# Mulliken's two-state theory of a donor–acceptor complex

**Question.** A closed-shell donor D and a closed-shell acceptor A form a complex. By mixing the no-bond state with the dative state, find the mixing ratio, the stabilisation of the ground state and the charge-transfer energy $h\nu_{\rm CT}$. Express $h\nu_{\rm CT}$ through the ionisation energy of the donor, and evaluate the results for a model of the methylbenzene series with I₂.

## 1. Premises and conventions

**P1. Fixed nuclei.** Donor and acceptor are a distance $R$ apart. Both electronic states are taken at the same geometry, so ionisation energies, electron affinities and transition energies are vertical. The electronic Hamiltonian $\hat H$ is real and spin-free. SI units are used, and $e$ is the elementary charge.

**P2. Two states.** The wave function is restricted to

$$\Psi=a\,\psi_0+b\,\psi_1 .$$

Here $\psi_0=\psi(\mathrm{D,A})$ is the no-bond singlet, and $\psi_1=\psi(\mathrm{D^+A^-})$ is the dative singlet, in which one electron has moved from D to A. Both are real and normalised, and they are linearly independent. The sign of $\psi_1$ is chosen so that the overlap $S=\langle\psi_0|\psi_1\rangle$ satisfies $0\le S<1$. With $H_{ij}=\langle\psi_i|\hat H|\psi_j\rangle$, define

$$\Delta=H_{11}-H_{00},\qquad \beta_0=H_{01}-SH_{00},\qquad \beta_1=H_{01}-SH_{11}.$$

**P3. Order of the states.** The no-bond state lies lower: $\Delta>0$.

**P4. Weak coupling** (used from Section 5 on). Both $S$ and $\beta_0/\Delta$ are of first order in a small parameter $\lambda$.

**P5. Donor series** (used from Section 7 on). The acceptor, the distance $R$, the residual energy $K$ defined in Section 2, $S$ and $\beta_0$ are the same for all donors of the series.

## 2. The gap between the two basis states

Let $E_{\rm D}$, $E_{\rm A}$, $E_{\rm D^+}$ and $E_{\rm A^-}$ be the energies of the separated fragments. The ionisation energy and the electron affinity are

$$I_{\rm D}=E_{\rm D^+}-E_{\rm D},\qquad A_{\rm A}=E_{\rm A}-E_{\rm A^-}.$$

Write the diagonal elements as

$$H_{00}=E_{\rm D}+E_{\rm A}+G_0,\qquad H_{11}=E_{\rm D^+}+E_{\rm A^-}-\frac{e^2}{4\pi\varepsilon_0R}+G_1 .$$

These equations define $G_0$ as the whole interaction energy in the no-bond state, and $G_1$ as the interaction energy in the dative state beyond the attraction of two point charges. Subtracting, with $K=G_1-G_0$, gives

$$\Delta=I_{\rm D}-A_{\rm A}-\frac{e^2}{4\pi\varepsilon_0R}+K. \tag{1}$$

The definitions in P2 also link the two couplings:

$$\beta_1=\beta_0-S\Delta. \tag{2}$$

A shift of the energy zero by $E_0$ adds $E_0$ to $H_{00}$ and $H_{11}$, and $SE_0$ to $H_{01}$. It therefore changes $H_{01}$ when $S\neq0$, but leaves $\Delta$, $\beta_0$ and $\beta_1$ unchanged.

## 3. The secular equations

By the variation principle, the energies in the two-state space are the stationary values of

$$W=\frac{a^2H_{00}+2abH_{01}+b^2H_{11}}{a^2+2abS+b^2}.$$

Multiply through by the denominator, differentiate with respect to $a$ and to $b$, and set $\partial W/\partial a=\partial W/\partial b=0$:

$$(H_{00}-W)\,a+(H_{01}-SW)\,b=0,$$

$$(H_{01}-SW)\,a+(H_{11}-W)\,b=0.$$

Measure the energy from the no-bond level, $x=W-H_{00}$. Then $H_{01}-SW=\beta_0-Sx$ and $H_{11}-W=\Delta-x$, so

$$-x\,a+(\beta_0-Sx)\,b=0, \tag{3a}$$

$$(\beta_0-Sx)\,a+(\Delta-x)\,b=0. \tag{3b}$$

A non-zero solution requires the determinant $f(x)=x(x-\Delta)-(\beta_0-Sx)^2$ to vanish:

$$f(x)=(1-S^2)\,x^2-(\Delta-2S\beta_0)\,x-\beta_0^2=0. \tag{4}$$

## 4. The roots in closed form

With Eq. (2), the discriminant is

$$(\Delta-2S\beta_0)^2+4(1-S^2)\beta_0^2=\Delta^2+4\beta_0(\beta_0-S\Delta)=\Delta^2+4\beta_0\beta_1 .$$

The left-hand form is positive for $S<1$ and $\Delta>0$, so there are two distinct real roots:

$$x_\pm=\frac{\Delta-2S\beta_0\pm\sqrt{\Delta^2+4\beta_0\beta_1}}{2(1-S^2)}. \tag{5}$$

The parabola $f$ opens upwards, and $f(0)=-\beta_0^2\le0$ and $f(\Delta)=-\beta_1^2\le0$. Both $0$ and $\Delta$ therefore lie between the roots:

$$x_-\le0<\Delta\le x_+ .$$

The ground state has the energy $W_{\rm N}=H_{00}+x_-$ and the excited state has $W_{\rm E}=H_{00}+x_+$. The photon energy of the transition between them is

$$h\nu_{\rm CT}=x_+-x_-=\frac{\sqrt{\Delta^2+4\beta_0\beta_1}}{1-S^2}. \tag{6}$$

Equations (5) and (6) rest on P1–P3.

## 5. Energies at weak coupling

By P4 and Eq. (2), $\beta_1/\Delta$ is also of first order. Equation (5) contains $S$ and the couplings through the products $S^2$, $S\beta_0$ and $\beta_0\beta_1$, so the roots are even in $\lambda$. For $4|\beta_0\beta_1|<\Delta^2$ the binomial and geometric series give

$$\sqrt{\Delta^2+4\beta_0\beta_1}=\Delta+\frac{2\beta_0\beta_1}{\Delta}+O(\lambda^4\Delta),\qquad \frac1{1-S^2}=1+S^2+O(\lambda^4).$$

**Lower root.** The terms $\Delta$ cancel in the numerator. What remains is of second order, so the factor $1+S^2$ contributes at fourth order. To second order,

$$x_-=-S\beta_0-\frac{\beta_0\beta_1}{\Delta}=-\frac{\beta_0\,(S\Delta+\beta_1)}{\Delta}=-\frac{\beta_0^2}{\Delta},$$

where the last step uses Eq. (2). The stabilisation relative to the no-bond state is

$$\boxed{E_{\rm stab}=H_{00}-W_{\rm N}=\frac{\beta_0^2}{\Delta}+O(\lambda^4\Delta)} \tag{7}$$

The binding energy relative to the separated neutral fragments is then $E_{\rm stab}-G_0$.

**Upper root.** Here the factor $1+S^2$ multiplies the leading term $\Delta$ and must be kept. To second order,

$$x_+=\Delta+S^2\Delta-S\beta_0+\frac{\beta_0\beta_1}{\Delta}=\Delta+\frac{S^2\Delta^2-2S\Delta\beta_0+\beta_0^2}{\Delta}=\Delta+\frac{\beta_1^2}{\Delta}.$$

The excited state thus lies $\beta_1^2/\Delta$ above $H_{11}$. Subtracting the two roots gives

$$\boxed{h\nu_{\rm CT}=\Delta+\frac{\beta_0^2+\beta_1^2}{\Delta}+O(\lambda^4\Delta)} \tag{8}$$

## 6. Wave functions and transferred charge

For the ground state, put $x=x_-$ in Eq. (3b). Since $\Delta-x_->0$, the equation can be solved for the ratio

$$r=\frac ba=-\frac{\beta_0-Sx_-}{\Delta-x_-}. \tag{9}$$

Because $x_-/\Delta$ is of second order, the terms containing $x_-$ change $r$ at third order:

$$\boxed{\frac ba=-\frac{\beta_0}{\Delta}+O(\lambda^3)} \tag{10}$$

For the excited state, with coefficients $a'$ and $b'$, put $x=x_+$ in Eq. (3a):

$$r'=\frac{a'}{b'}=\frac{\beta_0-Sx_+}{x_+}=\frac{\beta_1}{\Delta}+O(\lambda^3).$$

As a check, the overlap of $\psi_0+r\psi_1$ with $\psi_1+r'\psi_0$ is, to first order, $S+r+r'=S+(\beta_1-\beta_0)/\Delta$. This vanishes by Eq. (2).

Adopt Mulliken's population convention, which divides the overlap term $2abS$ equally between the two basis states. The dative weight in the ground state is then

$$q=\frac{r^2+rS}{1+2rS+r^2}=\frac{\beta_0(\beta_0-S\Delta)}{\Delta^2}+O(\lambda^4)=\frac{\beta_0\beta_1}{\Delta^2}+O(\lambda^4). \tag{11}$$

To the same order, the no-bond weight in the excited state is $r'^2+r'S=\beta_1(\beta_1+S\Delta)/\Delta^2=\beta_0\beta_1/\Delta^2$. The excitation therefore raises the dative weight from $q$ to $1-q$, which makes it a charge-transfer transition.

## 7. Dependence on the ionisation energy

Define

$$C_1=A_{\rm A}+\frac{e^2}{4\pi\varepsilon_0R}-K,\qquad C_2=\beta_0^2+\beta_1^2 .$$

Equation (1) becomes $\Delta=I_{\rm D}-C_1$, and Eq. (8) becomes, to second order,

$$\boxed{h\nu_{\rm CT}=I_{\rm D}-C_1+\frac{C_2}{I_{\rm D}-C_1}} \tag{12}$$

This holds under P1–P4, which require $I_{\rm D}-C_1\gg|\beta_0|$ and $S\ll1$.

Under P5, $C_1$ is common to the series. By Eqs. (7) and (10), a lower $I_{\rm D}$ then gives a larger stabilisation and a larger $|b/a|$ for any non-zero $\beta_0$.

The quantity $C_2=\beta_0^2+(\beta_0-S\Delta)^2$ is common to the series if $S=0$, but varies with the donor if $S\neq0$. Using Eq. (12) with two constants is then a further approximation, in which $C_2$ is frozen at its value for a reference donor with gap $\Delta_{\rm r}$. Factorising the difference of the two squares gives the term that this omits:

$$\frac{C_2(\Delta)-C_2(\Delta_{\rm r})}{\Delta}=\frac{S\,(\Delta-\Delta_{\rm r})\,[\,S(\Delta+\Delta_{\rm r})-2\beta_0\,]}{\Delta}. \tag{13}$$

It is of second order in $\lambda$ and vanishes at the reference donor.

## 8. Numerical illustration: model methylbenzenes with I₂

Represent a benzene ring carrying $n$ methyl groups by a model donor with $I_{\rm D}=I_0-n\delta$, and I₂ by a model acceptor. All of the following parameters are assumed, so the results belong to the model:

- donors: $I_0=9.2$ eV and $\delta=0.2$ eV;
- acceptor: $A_{\rm A}=1.5$ eV;
- distance and residual energy: $R=3.5$ Å and $K=0.5$ eV;
- overlap and coupling: $S=0.1$ and $\beta_0=-0.5$ eV.

The point-charge attraction is $e^2/(4\pi\varepsilon_0R)=4.114$ eV, so $C_1=5.114$ eV.

Take $n=3$ as the reference donor. It has $\Delta=3.486$ eV, and Eq. (2) gives $\beta_1=-0.849$ eV, so $C_2=0.970$ eV². Mixing lowers the ground state by $\beta_0^2/\Delta=0.072$ eV and raises the excited state by $\beta_1^2/\Delta=0.207$ eV. Adding both shifts to the gap gives $h\nu_{\rm CT}=3.764$ eV.

The same steps for the two ends of the series complete the table.

| Quantity | $n=0$ | $n=3$ | $n=6$ |
|---|---|---|---|
| $I_{\rm D}$ (eV) | 9.2 | 8.6 | 8.0 |
| $\Delta$ (eV) | 4.086 | 3.486 | 2.886 |
| $\beta_1$ (eV) | -0.909 | -0.849 | -0.789 |
| $b/a$, Eq. (10) | 0.122 | 0.143 | 0.173 |
| $b/a$, Eq. (9) | 0.119 | 0.139 | 0.166 |
| $q$ to second order, Eq. (11) (%) | 2.7 | 3.5 | 4.7 |
| $E_{\rm stab}$, Eq. (7) (meV) | 61.2 | 71.7 | 86.6 |
| $-x_-$, Eq. (5) (meV) | 58.9 | 68.4 | 81.5 |
| $h\nu_{\rm CT}$, Eq. (6) (eV) | 4.346 | 3.759 | 3.179 |
| $h\nu_{\rm CT}$, Eq. (8) (eV) | 4.349 | 3.764 | 3.188 |
| $h\nu_{\rm CT}$, Eq. (12), $C_2$ frozen (eV) | 4.323 | 3.764 | 3.222 |

The ratio $4\beta_0\beta_1/\Delta^2$ is largest at $n=6$, where it equals 0.19, so the expansion of Section 5 converges for all three donors. Equation (8) exceeds the closed form (6) by 3.1 meV at $n=0$ and by 8.9 meV at $n=6$. Freezing $C_2$ lowers the second-order value by 26 meV at $n=0$ and raises it by 34 meV at $n=6$, in agreement with Eq. (13). At both ends this change is larger than the error of the expansion.

The closed form (6) is compared with its two approximations in the plot of the mixing shift $h\nu_{\rm CT}-\Delta$ against $I_{\rm D}$, from $n=6$ on the left to $n=0$ on the right, at fixed $S=0.1$, $\beta_0=-0.5$ eV and $C_1=5.114$ eV. The second-order result (8) runs just above the closed form throughout the series. Equation (12) with $C_2$ frozen falls more steeply and crosses the second-order curve at the reference donor, $I_{\rm D}=8.6$ eV.

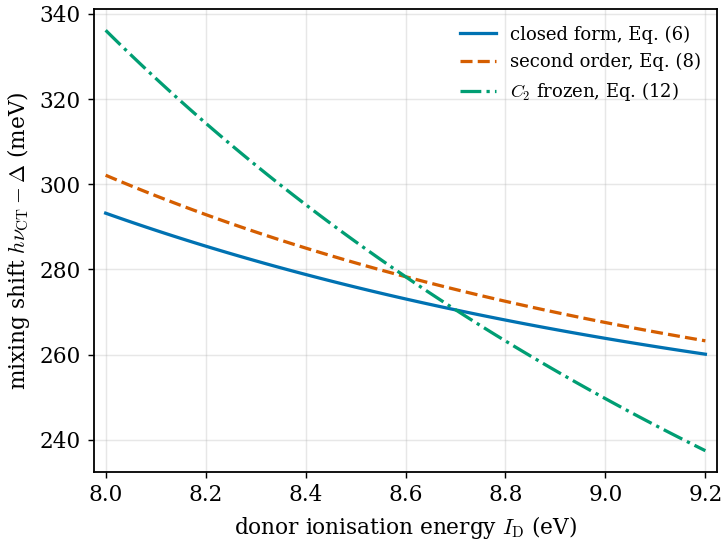

From $n=0$ to $n=6$ the dative weight and the stabilisation increase and the transition energy falls. By Eq. (6), the charge-transfer wavelength $c/\nu_{\rm CT}$ of the model moves from 285 nm to 390 nm.